# When does an electrostatically closing gap in oil shrink exponentially?

**Question.** I have a silicon plate actuator immersed in silicone oil. A constant voltage $V$ pulls a plate of area $A$ from rest at gap $g$ towards a fixed electrode. If damping varies with the instantaneous gap as $b=b_0(g/h)^3$, and I drop inertia and the spring, I get $h=g\,e^{-t/\tau}$. How does $\tau$ scale, what do the spring and the mass change, and where are the crossovers?

---

## Answer

**In short:** $\tau=2b_0g^3/(\varepsilon AV^2)$, and closing to $h_f$ takes $\tau\ln(g/h_f)$. For a round plate, $\tau$ does not depend on the starting gap. The spring sets the lower edge of the voltage window and inertia the upper edge. Neither the spring nor the plate's mass can make closure faster than $\tau\ln(g/h_f)$.

### The exponential law

Premises: the plates are rigid, parallel equipotentials without fringing fields, and the oil is an incompressible dielectric of permittivity $\varepsilon$. The attractive force is $\varepsilon AV^2/(2h^2)$, so without mass and spring

$$b_0\frac{g^3}{h^3}\,\dot h=-\frac{\varepsilon AV^2}{2h^2}\quad\Rightarrow\quad \dot h=-\frac{h}{\tau},\qquad \tau=\frac{2b_0g^3}{\varepsilon AV^2}.$$

Damping grows by one more power of $1/h$ than the force does, which leaves a speed proportional to $h$.

For a disc of radius $R\gg h$ with no slip and ambient pressure at its rim, the Reynolds equation gives $p=-3\eta\dot h(R^2-r^2)/h^3$, where $\eta$ is the viscosity and $p$ the excess pressure. Integrating over the disc gives

$$b=\frac{3\pi\eta R^4}{2h^3},\qquad \tau=\frac{3\eta R^2}{\varepsilon V^2}.$$

The starting gap has cancelled. Doubling the voltage cuts $\tau$ by four, and doubling the radius raises it by four.

### Dimensional analysis

Restore a constant plate mass $m$ and a spring $k$ that is relaxed at $h=g$. The seven quantities $t,h_f,g,m,k,b_0,\varepsilon AV^2$ contain three dimensions, which leaves four groups:

$$T=\frac t\tau,\quad x_f=\frac{h_f}{g},\quad \kappa=\frac{k\tau}{b_0}=\frac{2kg^3}{\varepsilon AV^2},\quad \mu=\frac{m}{b_0\tau}.$$

With $x=h/g$, $s=t/\tau$ and primes for $d/ds$,

$$\mu x''+\frac{x'}{x^3}=-\frac1{x^2}+\kappa(1-x),\qquad x(0)=1,\;x'(0)=0.\tag{1}$$

Here $\kappa\propto V^{-2}$ and $\mu\propto V^2$, while $\kappa\mu=mk/b_0^2$ is independent of voltage. Raising $V$ therefore weakens the spring's role and strengthens that of inertia.

Multiply (1) by $x^2$, integrate up to the first arrival at $x_f$, and integrate the mass term by parts:

$$T=\ln\frac1{x_f}+\kappa\int_0^T x^2(1-x)\,ds-\mu x_f^2x'(T)+2\mu\int_0^T x\,x'^2\,ds.\tag{2}$$

The energy $\mu x'^2/2-1/x+\kappa(1-x)^2/2$ starts at $-1$ and cannot grow, so $x$ never exceeds 1. On first arrival $x'(T)\le0$. Every added term in (2) is therefore non-negative:

$$t\ge\tau\ln(g/h_f)\quad\text{for all } m \text{ and } k.$$

The right side diverges as $h_f\to0$, so equation (1) never reaches ideal contact in finite time.

### Weak spring and small mass

To first order, put $x=e^{-s}$ into the correction terms of (2). The starting layer, where the plate picks up speed, lasts a time of order $\mu$ and changes the result at order $\mu^2$. Hence

$$T=\ln\frac1{x_f}+\kappa\left(\frac16-\frac{x_f^2}{2}+\frac{x_f^3}{3}\right)+\mu\,\frac{2+x_f^3}{3}+\dots\tag{3}$$

For deep closure the delays tend to $\kappa\tau/6$ and $2m/(3b_0)$. The second is independent of voltage.

### Stronger spring: pull-in

Without mass, (1) becomes $x'=-x[1-\kappa x^2(1-x)]$. The bracket stays positive if $\kappa<27/4$, because $x^2(1-x)$ peaks at $4/27$ when $x=2/3$. The threshold is

$$V_{PI}=\sqrt{\frac{8kg^3}{27\,\varepsilon A}}.$$

**Just above threshold.** Let $\delta=1-(V_{PI}/V)^2$ and $x_f<2/3$. Near $x=2/3$ the bracket is $\delta+\tfrac{27}{4}(x-\tfrac23)^2$, and the passage through this bottleneck contributes $\pi/\sqrt{3\delta}$. The next term is the finite part of the integral at threshold, where the bracket factors into $\tfrac{27}{4}(x-\tfrac23)^2(x+\tfrac13)$. Partial fractions give

$$T=\frac{\pi}{\sqrt{3\delta}}+\ln\frac1{x_f}-\frac49\ln\frac{4}{1+3x_f}+\frac59\ln(2-3x_f)-\frac23-\frac{2}{3(2-3x_f)}+O(\sqrt\delta).\tag{4}$$

I place the crossover where the bottleneck term equals $\ln(1/x_f)$, which is $\delta_\times=\pi^2/[3\ln^2(1/x_f)]$, provided this is below 1.

**Far below threshold** ($\kappa\gg1$). The plate stops where $\kappa x^2(1-x)=1$, at a deflection

$$1-x=\frac1\kappa+\frac2{\kappa^2}+\dots$$

Linearising about this point gives the relaxation rate $(3x-2)/(1-x)=\kappa-5+\dots$ in units of $1/\tau$. The relaxation time tends to $b_0/k$, and the voltage drops out.

### Larger mass

Set $\kappa=0$ and keep the lumped damping law as a premise. For $\mu x_f^3\gg1$ the plate falls almost freely, with speed $\sqrt{2/\mu}\,q$ and $q=\sqrt{1/x-1}$. The work lost to damping is $\sqrt{2/\mu}\,(2q^3/3+2q^5/5)$. Its first-order effect on the speed adds a delay:

$$T=\sqrt{\frac\mu2}\left[\arccos\sqrt{x_f}+\sqrt{x_f(1-x_f)}\right]+\frac{2}{15}(1-x_f)+\frac15\ln\frac1{x_f}+\dots\tag{5}$$

Free fall ends near $x\sim\mu^{-1/3}$. Putting $x=\mu^{-1/3}y$ into (1) removes $\mu$ from the equation, so the transition takes a time of order $\tau$. An exponential tail follows. For $1\ll\mu\ll x_f^{-3}$, joining (5) to this tail gives

$$T=\frac\pi2\sqrt{\frac\mu2}+\ln\frac1{x_f}-\frac4{15}\ln\mu+O(1).$$

The fall and the logarithm are equal at $\mu_\times=8\ln^2(1/x_f)/\pi^2$.

### Short and long strokes

Let $\epsilon=1-x_f\ll1$, again with $\kappa=0$. The force and damping coefficient are then nearly constant, and $\epsilon=T-\mu(1-e^{-T/\mu})$. This gives

- $T=\sqrt{2\mu\epsilon}+\epsilon/3+\dots$ for $\epsilon\ll\mu$, where the plate accelerates uniformly at first;
- $T=\epsilon+\mu+\dots$ for $\mu\ll\epsilon\ll1$, where it moves at constant speed.

The leading terms cross at $\epsilon=2\mu$. For long strokes with small $\mu$ and $\kappa$, each further factor of ten in gap costs $\tau\ln10$.

### The oil has inertia too

The damping law needs $\rho u/\tau$ to be small against $\eta u/h^2$, where $\rho$ is the oil density and $u$ its speed. At the starting gap the ratio is

$$\Lambda=\frac{\rho g^2}{\eta\tau},\qquad \frac{\mu}{\Lambda}=\frac{2mg}{3\pi\rho R^4}.$$

It falls as $h^2$ during exponential closure. If $\mu<\Lambda$, raising the voltage brings $\Lambda$ to 1 before $\mu$. The large-$\mu$ formulas therefore call for a heavy plate.

### Numbers for a plate in oil

Take a disc with $R=$ 100 µm, $g=$ 5 µm and $h_f=$ 0.5 µm. The other parameters are assumed for a model silicon plate and a model oil: relative permittivity 2.5, viscosity 0.01 Pa s, oil density 1000 kg/m³, plate mass 10⁻⁹ kg and spring constant 2 N/m. The results belong to this model.

They give $b_0=$ 0.0377 N s/m and $\ln(g/h_f)=$ 2.30. The voltage scale runs as follows:

| Crossover | Voltage |
|---|---|
| Pull-in, $\kappa=27/4$ | 10.3 V |
| Bottleneck time equals $\tau\ln(g/h_f)$ | 16.8 V |
| Oil inertia, $\Lambda=1$ | 2330 V |
| Plate inertia, $\mu=1$ | 2.26 × 10⁴ V |

The last two rows are extrapolations of the scaling formulas. Oil inertia comes first, so the damping law loses its premise before plate inertia takes over. For this $x_f$, the mass crossover in the lumped model is $\mu_\times=$ 4.30.

Closing times at three voltages, with the spring included by integrating the massless equation numerically:

| $V$ (V) | $\tau$ (ms) | $\kappa$ | $\Lambda$ | $\tau\ln(g/h_f)$ (ms) | With spring (ms) |
|---|---|---|---|---|---|
| 11 | 112 | 5.94 | 2.23 × 10⁻⁵ | 258 | 677 |
| 50 | 5.42 | 0.288 | 4.61 × 10⁻⁴ | 12.5 | 12.7 |
| 200 | 0.339 | 0.0180 | 0.00738 | 0.780 | 0.781 |

At 11 V the bottleneck formula (4) gives 704 ms. At 50 V the spring term in (3) adds 2.02 % to the exponential time, while $\mu$ is 4.89 × 10⁻⁶.

Close to pull-in at 10.3 V the closing time with the spring climbs steeply above the exponential law, while at high voltage the two curves merge and fall as $V^{-2}$. Both show the time to close from $g=$ 5 µm to $h_f=$ 0.5 µm against voltage, without mass, for the same disc and oil with $R=$ 100 µm, $k=$ 2 N/m, viscosity 0.01 Pa s and relative permittivity 2.5. The vertical line marks the voltage at which the bottleneck time equals $\tau\ln(g/h_f)$.

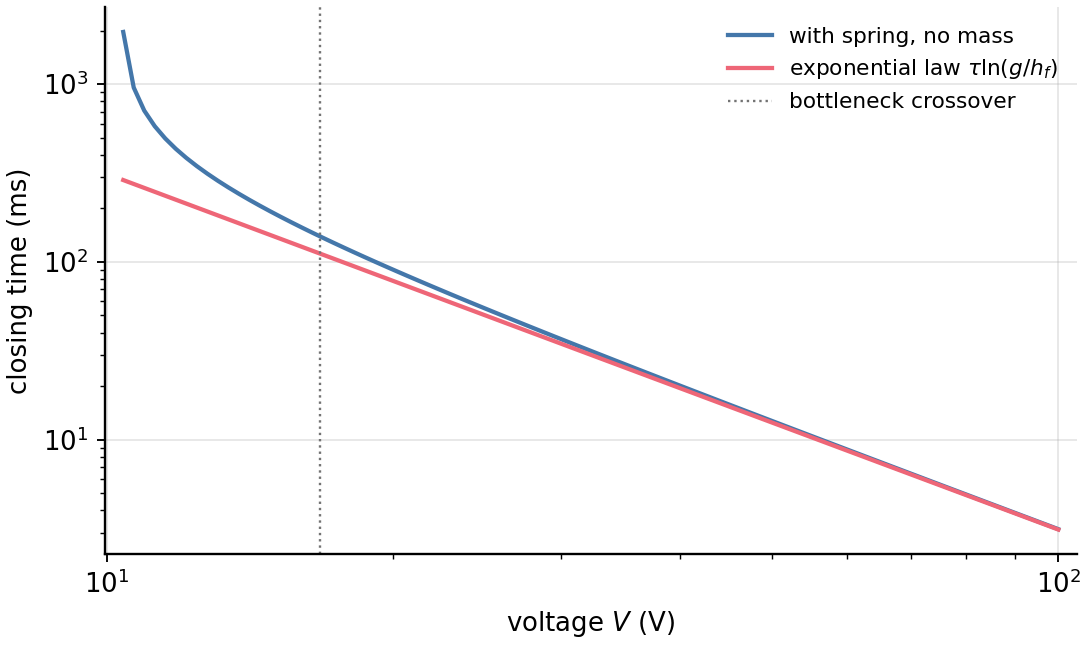

**Choosing the gap.** At fixed voltage and radius, $\tau$ is independent of $g$, but $\kappa$ and $\mu$ scale as $g^3$ and $\Lambda$ as $g^2$. Halving the starting gap at fixed $h_f/g$ leaves the exponential closing time unchanged. It cuts $\kappa$ and $\mu$ by eight and $\Lambda$ by four, which widens the exponential window at both ends.